# Voltage margin with 5 nm metal grains

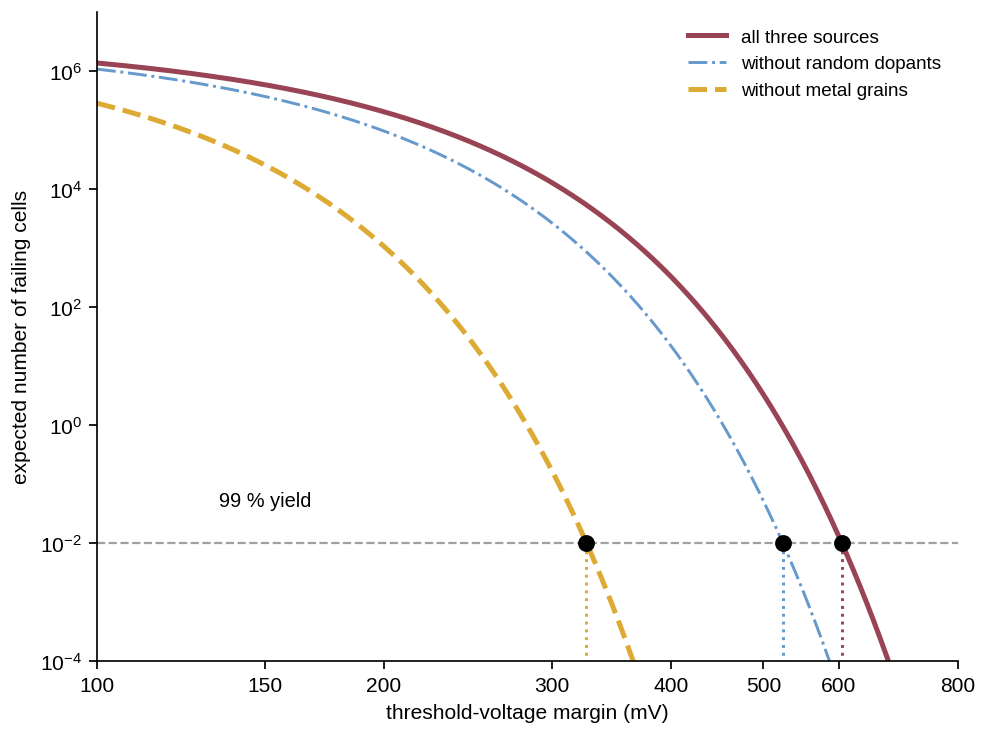

Hi Temesgen,

You asked what threshold-voltage margin the array would need if the gate-metal grains shrank from 10 nm to 5 nm. My estimate is about 410 mV. That case isn't plotted, but you can get it from two of the black dots.

The three curves have the same shape, shifted sideways on the logarithmic voltage axis. Each is the same Gaussian tail, stretched by its own spread. At a fixed yield, the required margin is therefore proportional to the spread, and independent contributions to the margin add as squares.

Read the margins below the dark red dot, $M_\mathrm{all}$, and the yellow dot, $M_\mathrm{no\,grains}$. The difference of their squares is the grain contribution. Halving the grain size puts four times as many grains on the same gate, which halves their spread and quarters that contribution:

$$M_\mathrm{5\,nm}^2 = M_\mathrm{no\,grains}^2 + \tfrac14\left(M_\mathrm{all}^2 - M_\mathrm{no\,grains}^2\right)$$

Now mark 410 mV on the axis and compare it with the yellow dot, the limit for vanishingly fine grains. Going below 5 nm could save at most about another 85 mV. For such a grain size, replace the ¼ by (new size/10 nm)².

The light blue dot can't tell you whether an undoped channel would do better. The curves come from a first-order model of about 8.4 million cells with 20 nm × 31 nm gates, Gaussian out to six standard deviations. But a gate holds only about six 10 nm grains, in two orientations 0.3 V apart. Grains can never separate the thresholds of a transistor pair by more than 300 mV, while the Gaussian tail runs on, so the light blue margin is too large. With 5 nm grains there are about 25 per gate, and the Gaussian is a much better approximation at 410 mV. To rank the two options, we'd need a calculation that treats the grains individually.

Best,
Ilse

The calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
